# Electron noise at two temperatures and two pulse shapes

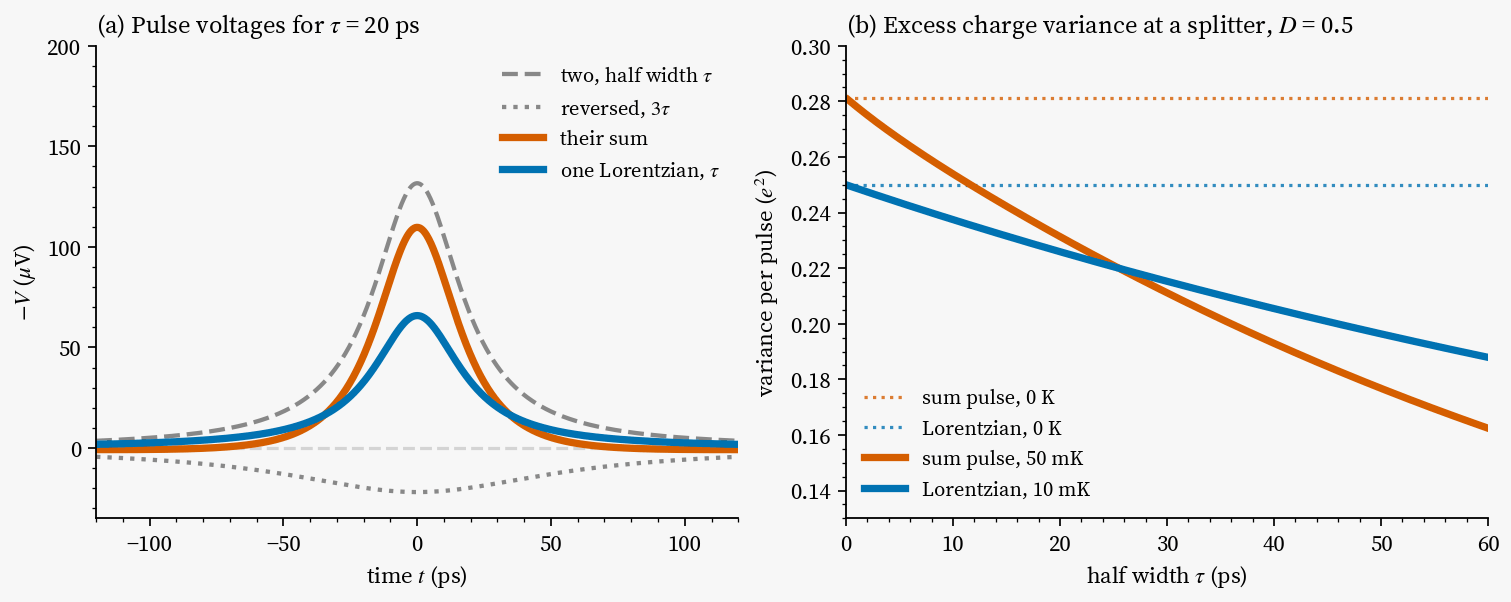

A voltage pulse on a contact sends charge into a one-way channel, which then meets a splitter of transmission $D=0.5$. Both solid pulses in (a) have the same area and inject one electron's worth of net charge, so the mean current can't tell them apart. The noise in (b) can. It is calculated for non-interacting electrons of one spin, as the variance above equilibrium with both splitter inputs equally warm.

Readings from the solid curves in (b), good to about ±0.002:

| Half width $\tau$ (ps) | Sum pulse, 50 mK ($e^2$) | Lorentzian, 10 mK ($e^2$) | Difference ($e^2$) |
|---:|---:|---:|---:|
| 5 | 0.267 | 0.244 | +0.023 |
| 12 | 0.249 | 0.235 | +0.014 |
| 40 | 0.193 | 0.205 | −0.012 |
| 60 | 0.162 | 0.188 | −0.026 |

**What the table adds**

Temperature $T$ and width enter the variance only through the product $T\tau$. The sum pulse at 50 mK and 12 ps therefore has the same variance as at 10 mK and 60 ps. Set its 0.249 against the Lorentzian's 0.188 in the last row: at equal temperature and width, the sum pulse is clearly the noisier one. The crossing in (b) comes from comparing a warm contact with a cold one.

**The measurement**

Suppose an experiment returns the variance at which the solid curves cross, at that same width. Two explanations fit: a clean Lorentzian in a cold contact, or a distorted pulse, like the sum, in a warm one. Which width should be tried next?

The first and last rows offer nearly equal separations, but not equal protection against a temperature drift between runs. At 60 ps, a Lorentzian would also give 0.162 if its contact had warmed from 10 to about 16 mK. At 5 ps, the sum pulse lies above the blue dotted line, where no Lorentzian of this area can go. That line is the noise of exactly one electron, randomly transmitted or reflected, and heating only lowers it.

So shorten the pulse to $\tau=5$ ps, scaling all its widths together, keeping its area fixed and the contact as steady in temperature as possible. The predicted 0.267 exceeds the limit by 0.017, so a standard uncertainty of 0.005 gives a separation of more than three standard uncertainties. The price is voltage: peak height scales as $1/\tau$, so the orange peak in (a) must grow fourfold, to about 0.44 mV.

- **Near 0.267:** the pulse also creates holes, though other non-Lorentzian shapes could do this too.
- **Near 0.244:** the sum pulse at 50 mK is ruled out.

Further points at shorter widths would lead towards one of the dotted lines. Divide the height of the orange one by 0.25 and subtract 1; half the remainder is the number of holes per pulse at zero temperature.